\section*{Why does the viscoelastic model give two thresholds for shear waves?}

\textbf{Question.} In the viscoelastic (Maxwell) model, the transverse current correlation function of a liquid has the memory kernel $(G_\infty k^2/\rho)\,e^{-t/\tau}$, with $\tau=\eta/G_\infty$. Writing $c_t^2=G_\infty/\rho$, I find shear waves for $c_tk\tau>1/2$ when I look for poles, but for $c_tk\tau>1/\sqrt2$ when I look for a peak in the spectrum $C_t(k,\omega)$. The two frequencies disagree as well. Have I lost a factor of two? How do both results follow from the equations of motion, and how would one put in numbers for a liquid such as water at 300 K in the terahertz range?

\bigskip

\textbf{Answer.} Both conditions are right. The first says that the poles have a nonzero real part. The second says that this real part exceeds their damping rate, which is what the spectrum needs in order to have a maximum away from zero frequency.

\subsection*{Premises}

The results hold under three premises.

\begin{enumerate}
\item The liquid is classical, isotropic and in equilibrium at temperature $T$. It has mass density $\rho$ and fills a periodic cube of side $L$ and volume $V=L^3$. It is treated as a continuum, with equations linearised about the state of rest.

\item Momentum is conserved. A transverse flow $v_x(y,t)$ has no divergence, so it leaves the density unchanged, and it is driven by the shear stress $\sigma_{xy}$:
\begin{equation}
\rho\,\partial_t v_x=\partial_y\sigma_{xy}.
\label{eq:momentum}
\end{equation}

\item The stress builds up elastically and relaxes with a single time $\tau$:
\begin{equation}
\partial_t\sigma_{xy}=G_\infty\,\partial_y v_x-\frac{\sigma_{xy}}{\tau}+\zeta .
\label{eq:maxwell}
\end{equation}
The constants $G_\infty$ and $\tau$ are positive and independent of wavenumber. The term $\zeta$ is Gaussian white noise of zero mean, uncorrelated with the earlier state of the liquid.
\end{enumerate}

By \eqref{eq:maxwell}, a sudden strain produces a stress $G_\infty$ times that strain, so $G_\infty$ is the instantaneous shear modulus. A steady shear produces the mean stress $G_\infty\tau\,\partial_yv_x$, so the viscosity is $\eta=G_\infty\tau$.

The equations are linear with constant coefficients, so each Fourier mode can be treated separately. For $k=2\pi n/L$ with $n=1,2,\dots$, put
\begin{equation}
v_x=\sqrt2\,u(t)\cos ky,\qquad \sigma_{xy}=\sqrt2\,s(t)\sin ky .
\end{equation}
Equations \eqref{eq:momentum} and \eqref{eq:maxwell} become the Langevin equations
\begin{equation}
\dot u=\frac{k}{\rho}\,s,\qquad
\dot s=-G_\infty k\,u-\frac{s}{\tau}+\xi ,
\label{eq:langevin}
\end{equation}
where $\xi$ is the amplitude of $\zeta$ in this mode and $\langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t')$.

I define the correlation function and its spectrum by
\begin{equation}
C_t(k,t)=\langle u(t)u(0)\rangle,\qquad
C_t(k,\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\,C_t(k,t).
\end{equation}
Using the momentum current $\rho u$ instead multiplies both by $\rho^2$, which moves neither poles nor peaks. Modes vary as $e^{-i\omega t}$, so a damped mode has $\operatorname{Im}\omega<0$. The abbreviations are
\begin{equation}
c_t=\sqrt{\frac{G_\infty}{\rho}},\qquad \Omega=c_tk,\qquad
\Gamma=\frac{1}{2\tau},\qquad \kappa=c_tk\tau .
\end{equation}

\subsection*{Equal-time fluctuations}

The kinetic energy of the mode is $\rho Vu^2/2$, so equipartition gives
\begin{equation}
C_0\equiv\langle u^2\rangle=\frac{k_BT}{\rho V}.
\end{equation}
In equilibrium the second moments are constant. From \eqref{eq:langevin}, with It\^o's rule supplying the term $2D$,
\begin{align}
0&=\frac{d}{dt}\langle u^2\rangle=\frac{2k}{\rho}\langle us\rangle,\\
0&=\frac{d}{dt}\langle us\rangle=\frac{k}{\rho}\langle s^2\rangle-G_\infty k\langle u^2\rangle-\frac{\langle us\rangle}{\tau},\\
0&=\frac{d}{dt}\langle s^2\rangle=-2G_\infty k\langle us\rangle-\frac{2}{\tau}\langle s^2\rangle+2D .
\end{align}
The first line gives $\langle us\rangle=0$. The second then gives $\langle s^2\rangle=G_\infty k_BT/V$, and the third fixes the noise strength, $D=G_\infty k_BT/(V\tau)$. This is the fluctuation-dissipation relation of the model.

\subsection*{The memory equation}

Integrating the stress equation in \eqref{eq:langevin} from $0$ to $t>0$ gives
\begin{equation}
s(t)=e^{-t/\tau}s(0)+\int_0^t dt'\,e^{-(t-t')/\tau}\left[\xi(t')-G_\infty k\,u(t')\right].
\end{equation}
Insert this into $\dot u=ks/\rho$, multiply by $u(0)$ and average. The term in $s(0)$ drops out because $\langle us\rangle=0$, and the noise drops out because it is uncorrelated with the earlier velocity. What remains is
\begin{equation}
\partial_tC_t(k,t)=-\int_0^t dt'\,K(t-t')\,C_t(k,t'),\qquad
K(t)=\frac{G_\infty k^2}{\rho}\,e^{-t/\tau},
\label{eq:memory}
\end{equation}
which contains your kernel.

Now take the Laplace transform, $\tilde C(p)=\int_0^\infty dt\,e^{-pt}C_t(k,t)$. The convolution becomes a product, so $p\tilde C-C_0=-\Omega^2\tilde C/(p+1/\tau)$, and
\begin{equation}
\tilde C(p)=C_0\,\frac{p+1/\tau}{p^2+p/\tau+\Omega^2}.
\label{eq:laplace}
\end{equation}

\subsection*{The poles}

At $p=-1/\tau$ the denominator of \eqref{eq:laplace} equals $\Omega^2\neq0$, so the numerator cancels neither of its roots. With $p=-i\omega$ the poles obey
\begin{equation}
\omega^2+\frac{i\omega}{\tau}=c_t^2k^2,\qquad
\omega_\pm=-\frac{i}{2\tau}\pm\sqrt{c_t^2k^2-\frac{1}{4\tau^2}} .
\label{eq:poles}
\end{equation}
For distinct poles, $C_t(k,t)$ at $t\ge0$ is a combination of the two exponentials $e^{-i\omega_\pm t}$. Its coefficients are fixed by the initial value $C_0$ and by the initial slope, which vanishes according to \eqref{eq:memory}.

\emph{For $\kappa<1/2$} both poles are imaginary, with positive decay rates $\lambda_\pm=\Gamma\,(1\pm\sqrt{1-4\kappa^2})$, and
\begin{equation}
C_t(k,t)=C_0\,\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.
\end{equation}
Its derivative is a negative multiple of $e^{-\lambda_-t}-e^{-\lambda_+t}$, so it falls monotonically to zero. Expanding the square root for small $\kappa$ gives
\begin{equation}
\lambda_-=\frac{\kappa^2+\kappa^4+\dots}{\tau}=\frac{\eta k^2}{\rho}\left(1+\kappa^2+\dots\right),
\end{equation}
whose leading term describes viscous diffusion of momentum.

\emph{For $\kappa=1/2$} the poles merge, and $C_t(k,t)=C_0(1+\Gamma t)e^{-\Gamma t}$ is still monotonic.

\emph{For $\kappa>1/2$} the poles are $\pm\omega_1-i\Gamma$, with $\omega_1=\sqrt{\Omega^2-\Gamma^2}$, and
\begin{equation}
C_t(k,t)=C_0\,e^{-\Gamma t}\left(\cos\omega_1t+\frac{\Gamma}{\omega_1}\sin\omega_1t\right).
\label{eq:oscillation}
\end{equation}
Multiplied by the spatial factor $\cos ky$, this oscillation is a sum of two damped waves travelling in opposite directions with phase velocity $\omega_1/k$. Shear waves therefore propagate if and only if
\begin{equation}
c_tk\tau>\frac12,\qquad\text{that is,}\qquad
k>k_{\mathrm{pole}}=\frac{\sqrt{\rho G_\infty}}{2\eta}.
\end{equation}

\subsection*{The spectrum}

Stationarity gives $\langle u(t)u(0)\rangle=\langle u(0)u(-t)\rangle$, so the real function $C_t(k,t)$ is even in time. It decays exponentially in all three cases, so the Laplace transform converges at $p=-i\omega$, and
\begin{equation}
C_t(k,\omega)=2\operatorname{Re}\tilde C(-i\omega)
=2C_0\operatorname{Re}\frac{1/\tau-i\omega}{\Omega^2-\omega^2-i\omega/\tau}.
\end{equation}
Multiply numerator and denominator by the conjugate of the denominator. The real part of the new numerator is $(\Omega^2-\omega^2)/\tau+\omega^2/\tau=\Omega^2/\tau$, so
\begin{equation}
C_t(k,\omega)=\frac{2C_0\,\Omega^2/\tau}{P(\omega)},\qquad
P(\omega)=(\omega^2-\Omega^2)^2+\frac{\omega^2}{\tau^2}.
\label{eq:spectrum}
\end{equation}
By Fourier inversion at $t=0$, the total weight $\int C_t(k,\omega)\,d\omega/2\pi$ equals $C_0$.

The numerator in \eqref{eq:spectrum} does not depend on $\omega$, so the maxima of the spectrum are the minima of $P$. Completing the square in $\omega^2$ gives
\begin{equation}
P(\omega)=(\omega^2-W)^2+\Omega^4-W^2,\qquad W=\Omega^2-\frac{1}{2\tau^2}.
\end{equation}
If $W\le0$, then $P$ grows with $\omega^2$ and the spectrum has a single maximum at $\omega=0$. If $W>0$, the origin is a local minimum of the spectrum, and the maxima lie at $\pm\omega_p$, where
\begin{equation}
\omega_p^2=c_t^2k^2-\frac{1}{2\tau^2}.
\label{eq:peak}
\end{equation}
A peak at nonzero frequency therefore exists if and only if
\begin{equation}
c_tk\tau>\frac{1}{\sqrt2},\qquad\text{that is,}\qquad
k>k_{\mathrm{peak}}=\sqrt2\,k_{\mathrm{pole}} .
\end{equation}
Its height relative to the centre of the spectrum is
\begin{equation}
H=\frac{C_t(k,\omega_p)}{C_t(k,\omega=0)}=\frac{\Omega^4}{\Omega^4-W^2}=\frac{\kappa^4}{\kappa^2-1/4},
\label{eq:height}
\end{equation}
which starts from $1$ at the threshold.

\subsection*{Why the thresholds differ}

For $\kappa>1/2$, substituting $\Omega^2=\omega_1^2+\Gamma^2$ factorises the denominator and rewrites \eqref{eq:peak}:
\begin{equation}
P(\omega)=\left[(\omega-\omega_1)^2+\Gamma^2\right]\left[(\omega+\omega_1)^2+\Gamma^2\right],
\qquad W=\omega_1^2-\Gamma^2 .
\end{equation}
The spectrum is thus proportional to a product of two Lorentzians of half-width $\Gamma$, centred at $\pm\omega_1$. Each one slopes across the centre of the other and pulls its maximum towards zero. For $0<\omega_1\le\Gamma$, which is the window $1/2<\kappa\le1/\sqrt2$, they form a single central line although the poles propagate.

In this window the oscillation shows in the time domain. Differentiating \eqref{eq:oscillation} gives $-C_0(\Omega^2/\omega_1)e^{-\Gamma t}\sin\omega_1t$, so the first minimum occurs at $t=\pi/\omega_1$, where
\begin{equation}
C_t(k,t=\pi/\omega_1)=-C_0\,e^{-\pi\Gamma/\omega_1}.
\label{eq:dip}
\end{equation}
The correlation function has a negative lobe as soon as $\kappa>1/2$. The spectrum splits when the depth of this lobe exceeds the fraction $e^{-\pi}$ of $C_0$, or 4.32 per cent.

The position of a peak also depends on the observable. Since $s=\rho\dot u/k$, the spectrum of the stress is $(\rho\omega/k)^2C_t(k,\omega)$, which is proportional to $1/[(\omega-\Omega^2/\omega)^2+1/\tau^2]$. It has the same poles as the current spectrum, yet it peaks at $\omega=\pm c_tk$ for every $k>0$.

\subsection*{Numbers for a model liquid}

In place of water I take a model liquid at $T$ = 300 K with assumed round parameters: $\rho$ = 1000 kg/m$^3$, $\eta$ = 0.001 Pa\,s and $G_\infty$ = 4 GPa, in a periodic cube of assumed side $L$ = 10 nm. All the values below belong to this model and are not data on water.

These inputs give $c_t$ = 2 km/s and $\tau$ = 0.250 ps. The thresholds are $k_{\mathrm{pole}}$ = 1 nm$^{-1}$ and $k_{\mathrm{peak}}$ = 1.41 nm$^{-1}$. At fixed $\rho$, $\eta$ and $G_\infty$ the temperature enters through the overall weight $C_0$, and each mode has the root-mean-square amplitude $\sqrt{C_0}$ = 2.04 m/s. Equations \eqref{eq:poles}, \eqref{eq:peak} and \eqref{eq:height} give the following values for four modes of the cube; a dash means that the spectrum has no peak at nonzero frequency.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n$ & $k$ (nm$^{-1}$) & $\kappa$ & $c_tk/2\pi$ (THz) & $\operatorname{Re}\omega_+/2\pi$ (THz) & $\omega_p/2\pi$ (THz) & $H$\\
\hline
1 & 0.628 & 0.314 & 0.200 & 0 & -- & --\\
2 & 1.26 & 0.628 & 0.400 & 0.242 & -- & --\\
3 & 1.88 & 0.942 & 0.600 & 0.509 & 0.397 & 1.24\\
6 & 3.77 & 1.88 & 1.20 & 1.16 & 1.11 & 3.82\\
\hline
\end{tabular}
\end{center}

The mode $n=1$ lies below both thresholds. It relaxes without oscillating, with the slow decay time $1/\lambda_-$ = 2.25 ps, compared with the diffusive value $\rho/(\eta k^2)$ = 2.53 ps.

The modes $n=3$ and $n=6$ lie above both thresholds. Their envelopes decay in the time $2\tau$ = 0.500 ps, and their spectra peak below the pole frequency, by 22.0 and 3.86 per cent respectively.

The mode $n=2$ lies between the thresholds. Its correlation function oscillates at 0.242 THz and, by \eqref{eq:dip}, dips below zero by 1.61 per cent of $C_0$ at $t$ = 2.06 ps, while its spectrum has a single maximum at $\omega=0$.

Equations \eqref{eq:poles} and \eqref{eq:peak} subtract different damping terms from $c_t^2k^2$, and the figure shows the two resulting frequencies for the model liquid, with $c_t$ = 2 km/s, $\tau$ = 0.250 ps and $k$ treated as continuous. The pole frequency leaves zero at $k_{\mathrm{pole}}$ = 1 nm$^{-1}$, whereas the maximum of the spectrum stays at $\omega=0$ up to $k_{\mathrm{peak}}$ = 1.41 nm$^{-1}$. Beyond that the peak always lies below the pole frequency, and both approach the undamped line $c_tk/2\pi$ as $k$ grows.

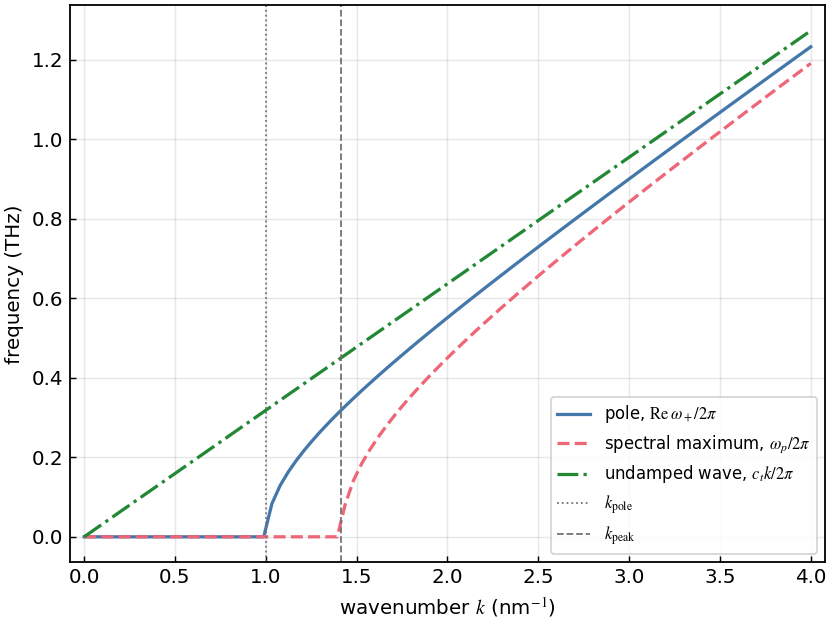

